Working notes: which permutation symmetries does the polarisation function reach?

Conventions. Two subsystems A and B hold NA and NB electrons, each at least one, with N = NA + NB. The Hamiltonian Ĥ contains no spin, so I work with spatial functions alone. The polarisation function is Φ0 = ΦA(1…NA) ΦB(NA+1…N), real and normalised. ΦA belongs to the irreducible representation [λA] of the permutation group S_NA, and ΦB to [λB] of S_NB. A diagram [λ] is given by its row lengths, and λ₁ is the first of them, which equals the number of columns. Diagrams refer to spatial functions unless I say "spin diagram". The symmetric representation is the single row. I write d(μ) for the dimension of [μ].

PROBLEM 1. Which spatial diagrams can belong to a state of N electrons, and what spin does each one carry?

Solution. The full wavefunction is antisymmetric. I build it from spatial functions of type [μ] and spin functions of type [κ]. The product [μ] × [κ] contains the antisymmetric representation once if [κ] is the conjugate of [μ], with rows and columns interchanged, and otherwise not at all.

A spin diagram with three rows would need spin functions antisymmetric in three electrons. Each spin has two values, so among three electrons two values coincide, and the antisymmetrised function vanishes. The spin diagram therefore has at most two rows, and the spatial diagram at most two columns.

Let the columns of the spatial diagram have lengths c₁ ≥ c₂, with c₁ + c₂ = N. These are the rows of the spin diagram. Its c₂ full columns are antisymmetric pairs, each of spin zero. The c₁ − c₂ spins left over are symmetric and couple to their largest spin. Hence

S = (c₁ − c₂)/2.

For N = 4 this gives three physical diagrams:

[2,2]: S = 0, dimension 2
[2,1,1]: S = 1, dimension 3
[1,1,1,1]: S = 2, dimension 1

Counting spin states gives 1·2 + 3·3 + 5·1 = 2⁴, the full number for four spins. The diagrams [4] and [3,1] have more than two columns. I call them forbidden.

PROBLEM 2. I let all N! permutations act on Φ0. What representation do the resulting functions span?

Solution. Let G be the subgroup S_NA × S_NB, which permutes electrons within A and within B. Acting with G on Φ0 produces the representation [λA] × [λB], of dimension d(λA) d(λB). A permutation outside G moves electrons between the subsystems. What counts is which NA electrons end up on A, and there are N!/(NA! NB!) such assignments. Each assignment carries its own copy of [λA] × [λB], and the permutations of S_N carry the copies into one another. This is the construction of the induced representation, with dimension

D = d(λA) d(λB) N!/(NA! NB!).

One premise is needed: the functions from different assignments must be linearly independent. If they are not, the span is a quotient of the induced representation, and some diagrams may be missing. Independence is assured when ΦA and ΦB live in disjoint regions of space, because functions with different assignments are then orthogonal. For H₂ + H₂ I settle the overlapping case in Problem 7.

The smallest example is H + H, with orbitals a and b. The functions a(1)b(2) and b(1)a(2) are independent unless a and b are proportional, so D = 2.

PROBLEM 3. Reduce the induced representation for H + H and for Li + H, with Li in a doublet state.

Solution. The multiplicity m(μ) of [μ] is the Littlewood-Richardson coefficient. The rule is this. I start from [λA] and add boxes until I have [μ]. The added boxes are filled with as many 1s as [λB] has boxes in row 1, as many 2s as it has in row 2, and so on. The labels must not decrease along a row, and they must increase down a column. Reading the labels right to left in each row, from the top row down, I must at no point have met more 2s than 1s, more 3s than 2s, and so on. The number of valid fillings is m(μ).

If [λB] is a single row, all labels are 1. The rule then says that no two added boxes may share a column.

H + H. I add one box to [1]:

[1] × [1] → [2] + [1,1].

The columns of [2] have lengths 1 and 1, so S = 0. The single column of [1,1] has length 2, so S = 1. Both diagrams are physical.

Li + H. Three electrons in a doublet have c₁ = 2 and c₂ = 1, hence [λA] = [2,1]. I add one box in each place that leaves a valid diagram:

[2,1] × [1] → [3,1] + [2,2] + [2,1,1].

The dimensions are 3 + 2 + 3 = 8, and Problem 2 gives D = 2·1·4!/(3!·1!) = 8. By Problem 1, [2,2] is a singlet, [2,1,1] is a triplet, and [3,1] is forbidden.

I check one coefficient by Frobenius reciprocity, which turns m(μ) into a sum over G, here S₃. On the identity, the three transpositions and the two 3-cycles, [2,1] has characters 2, 0, −1. On the same elements [2,2] of S₄ has characters 2, 0, −1. So m = (2·2 + 3·0·0 + 2·(−1)·(−1))/6 = 1, as the rule says.

PROBLEM 4. Which total spins appear among the physical diagrams in general, and when do forbidden diagrams appear?

Solution, first part. Multiplying by the antisymmetric representation conjugates every diagram, and it commutes with induction. The coefficients are therefore unchanged if I conjugate all three diagrams, and I may work with spin diagrams.

The Littlewood-Richardson coefficients are also the coefficients in the product of two Schur polynomials. With two variables x = exp(it) and y = exp(−it), polynomials of diagrams with more than two rows vanish. A diagram of spin S gives

X_S(t) = sin((2S+1)t)/sin t.

Setting two variables thus removes the forbidden part and keeps the physical part. Let SA ≥ SB. I write X_SB as the sum of exp(2imt) over m = −SB, …, SB. Pairing m with −m gives

X_SA X_SB = Σ_m sin((2(SA+m)+1)t)/sin t = Σ X_S, with S = SA−SB, …, SA+SB.

The X_S are linearly independent, and at fixed N the spin fixes the diagram. So each spin allowed by the coupling of SA and SB appears once among the physical diagrams, and no other spin appears.

Solution, second part. I look at the first row of [μ]. Read from the right, its first added label must be a 1. Labels do not decrease from left to right, so every added label in that row is a 1. At most λB₁ boxes are added there, and μ₁ ≤ λA₁ + λB₁.

The bound is reached. I put all the 1s in row 1, all the 2s in row 2, and so on. This filling obeys the rule, and it gives the diagram whose rows are the sums of the rows of [λA] and [λB].

Forbidden diagrams therefore appear if and only if λA₁ + λB₁ > 2. They are absent exactly when both subsystem diagrams are single columns, that is, when SA = NA/2 and SB = NB/2. H + H meets this condition. Li + H in the doublet state does not.

PROBLEM 5. How much of Φ0 lies in each symmetry when the subsystems do not overlap?

Solution. The part of Φ0 with symmetry [μ] is obtained with the projector

P_μ = (d(μ)/N!) Σ_g χ_μ(g) g,

where g runs over S_N and χ_μ is the real character. Its weight is w(μ) = ⟨Φ0|P_μ Φ0⟩, and the weights add up to 1.

Now let ΦA and ΦB live in disjoint regions. A permutation outside G puts at least one electron in the wrong region, so its overlap with Φ0 is zero. What remains is the sum over G. Restricted to G, [μ] contains [λA] × [λB] exactly m(μ) times, by Frobenius reciprocity. Orthogonality of characters then gives

Σ_{g in G} χ_μ(g) g Φ0 = m(μ) NA! NB!/(d(λA) d(λB)) Φ0.

I insert this in the weight and use D from Problem 2:

w(μ) = m(μ) d(μ)/D.

The weight of a symmetry is its share of the dimension. Applied to Problem 3:

H + H: 1/2 for the singlet [2] and 1/2 for the triplet [1,1].
Li + H: 1/4 for the singlet [2,2], 3/8 for the triplet [2,1,1] and 3/8 for the forbidden [3,1].

Separating the subsystems does not remove the forbidden part. In the limit without overlap it keeps a fixed weight.

PROBLEM 6. Now H₂ + H₂. Which symmetries does Φ0 reach, and what do the components look like?

Solution. Each molecule is in its electronic ground state at fixed nuclei. The lowest eigenfunction of a spin-free two-electron Hamiltonian with a real potential has no nodes, so it is symmetric under exchange. Hence [λA] = [λB] = [2], with SA = SB = 0.

I add two boxes to [2], not both in the same column:

[2] × [2] → [4] + [3,1] + [2,2].

The dimensions are 1 + 3 + 2 = 6, and D = 4!/(2!·2!) = 6. The physical part is [2,2], a singlet, as the coupling of two zero spins requires. The diagrams [4] and [3,1] are forbidden.

For the components I label the six functions by the electrons on molecule A: |12⟩, |13⟩, |14⟩, |23⟩, |24⟩, |34⟩, with Φ0 = |12⟩. Two matrices act on these labels. U joins each label to the four labels that share one electron with it. V joins each label to its complement, for example 12 to 34.

Of the six transpositions, two leave a given label alone, and four lead to the labels joined by U. The sum of all transpositions is therefore 2 + U. On [μ] this sum equals the sum of (column number − row number) over the boxes: 6 for [4], 2 for [3,1] and 0 for [2,2]. So U has the values 4, 0, −2.

The matrix 1 + U + V has all entries equal to 1. It gives 6 on the uniform vector, which is [4], and 0 on everything orthogonal to it. So V has the values 1, −1, 1. The projectors follow:

P[4] = (1 + U + V)/6
P[3,1] = (1 − V)/2
P[2,2] = (1 + V)/3 − U/6

Each takes the value 1 on its own diagram and 0 on the other two. Acting on Φ0 they give

[4]: (|12⟩ + |13⟩ + |14⟩ + |23⟩ + |24⟩ + |34⟩)/6
[3,1]: (|12⟩ − |34⟩)/2
[2,2]: (|12⟩ + |34⟩)/3 − (|13⟩ + |14⟩ + |23⟩ + |24⟩)/6

The three lines add up to |12⟩. Without overlap the weights are 1/6, 1/2 and 1/3, in agreement with Problem 5. Two thirds of Φ0 is then forbidden.

PROBLEM 7. What does overlap between the molecules do to these weights?

Solution. I take a model in which each molecule has one doubly occupied real orbital, a on A and b on B, both normalised, with overlap s = ⟨a|b⟩ and 0 < s² < 1. Then Φ0 = a(1)a(2)b(3)b(4).

Two labels that share one electron differ in two orbital factors, and their overlap is s². Complementary labels differ in four, and their overlap is s⁴. The overlap matrix is 1 + s²U + s⁴V. With the values of U and V from Problem 6 its eigenvalues are

g[4] = 1 + 4s² + s⁴
g[3,1] = 1 − s⁴
g[2,2] = (1 − s²)²

All are positive, so the six functions are linearly independent, and the premise of Problem 2 holds in the model at any such s. The diagonal element of P_μ is d(μ)/6, which gives

w[4] = (1 + 4s² + s⁴)/6
w[3,1] = (1 − s⁴)/2
w[2,2] = (1 − s²)²/3

The weights still add up to 1. Overlap lowers the physical weight below 1/3.

The step from the overlap eigenvalues to the weights is plotted here as w[4], w[3,1] and w[2,2] against the orbital overlap s. The physical weight w[2,2] falls steadily from 1/3 towards zero, while w[3,1] stays close to 1/2 at small s and drops only at larger overlap. The forbidden w[4] takes up what both lose and rises from 1/6 towards 1.

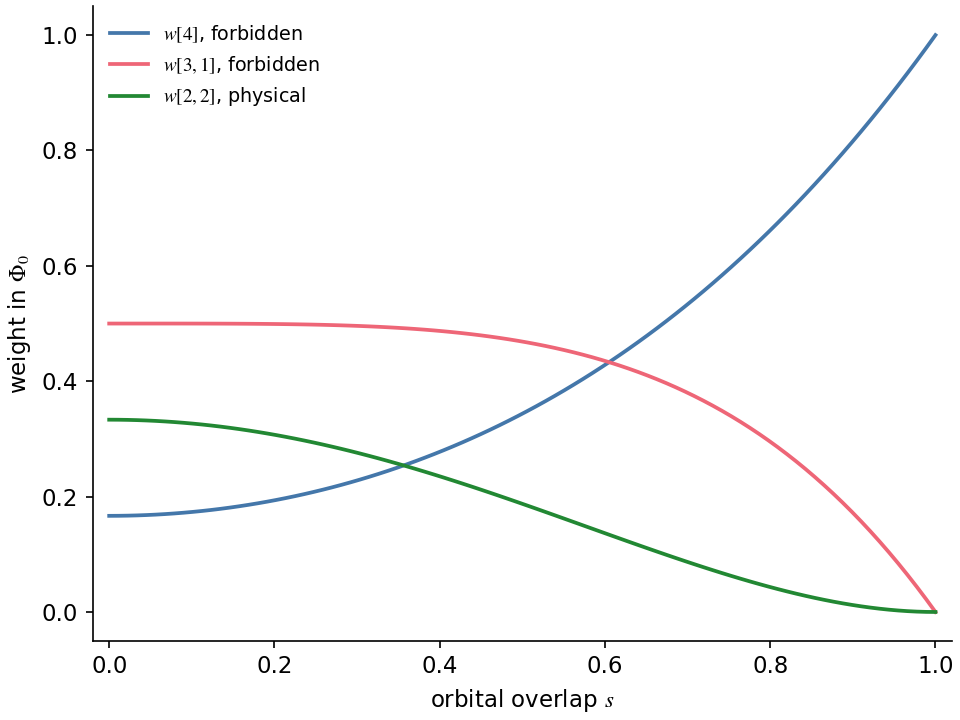

For numbers I need s. I build a and b as normalised sums of two hydrogen 1s functions with an assumed exponent of 1/a₀, where a₀ is the Bohr radius. Two such functions at distance x a₀ overlap by

σ(x) = exp(−x)(1 + x + x²/3).

The molecules lie side by side and form a rectangle, with an assumed bond length r = 0.8 Å and assumed separations R. The diagonal is q = √(R² + r²). Each atom of A meets one atom of B at distance R and one at distance q, so

s = (σ(R/a₀) + σ(q/a₀))/(1 + σ(r/a₀)).

Results of the model:

R in Å | s | w[4] | w[3,1] | w[2,2]
2 | 0.232 | 0.2029 | 0.4986 | 0.2986
3 | 0.0650 | 0.1695 | 0.5000 | 0.3305
4 | 0.0158 | 0.1668 | 0.5000 | 0.3332

The physical weight grows along the table and stays below 1/3. At R = 4 Å the forbidden components together hold 66.7 percent of Φ0.

PROBLEM 8. What does the forbidden part mean for the energy of H₂ + H₂?

Solution. I keep the orbital model and take the full Hamiltonian Ĥ of the four electrons, which commutes with all permutations. Its matrix elements between the six functions depend on how many electrons the labels share. I need three numbers:

k₀ = ⟨12|Ĥ|12⟩, k₁ = ⟨12|Ĥ|13⟩, k₂ = ⟨12|Ĥ|34⟩.

The energy matrix is k₀ + k₁U + k₂V. On each diagram I divide its value by the overlap eigenvalue g and obtain the mean energy of the normalised component:

E[4] = (k₀ + 4k₁ + k₂)/(1 + 4s² + s⁴)
E[3,1] = (k₀ − k₂)/(1 − s⁴)
E[2,2] = (k₀ − 2k₁ + k₂)/(1 − s²)²

Components of different symmetry do not mix through Ĥ. The mean energy of Φ0 is therefore the weighted mean

k₀ = w[4] E[4] + w[3,1] E[3,1] + w[2,2] E[2,2].

The energy of the unsymmetrised function averages one physical level with two forbidden ones. To reach the physical level I must project. With y₁ = k₁ − s²k₀ and y₂ = k₂ − s⁴k₀ the shift caused by the projection is

E[2,2] − k₀ = (−2y₁ + y₂)/(1 − s²)².

The same step for the fully symmetric component gives

E[4] − k₀ = (4y₁ + y₂)/(1 + 4s² + s⁴).

Suppose y₁ < 0 and |y₂| < 2|y₁|. Then the first shift is positive and the second is negative: the physical singlet lies above the mean energy of Φ0, and the forbidden [4] lies below it.

The result for H₂ + H₂: Φ0 reaches [4], [3,1] and [2,2]. The singlet [2,2] is the one physical symmetry among them. It holds one third of Φ0 in the limit without overlap, and less than one third in the orbital model with overlap.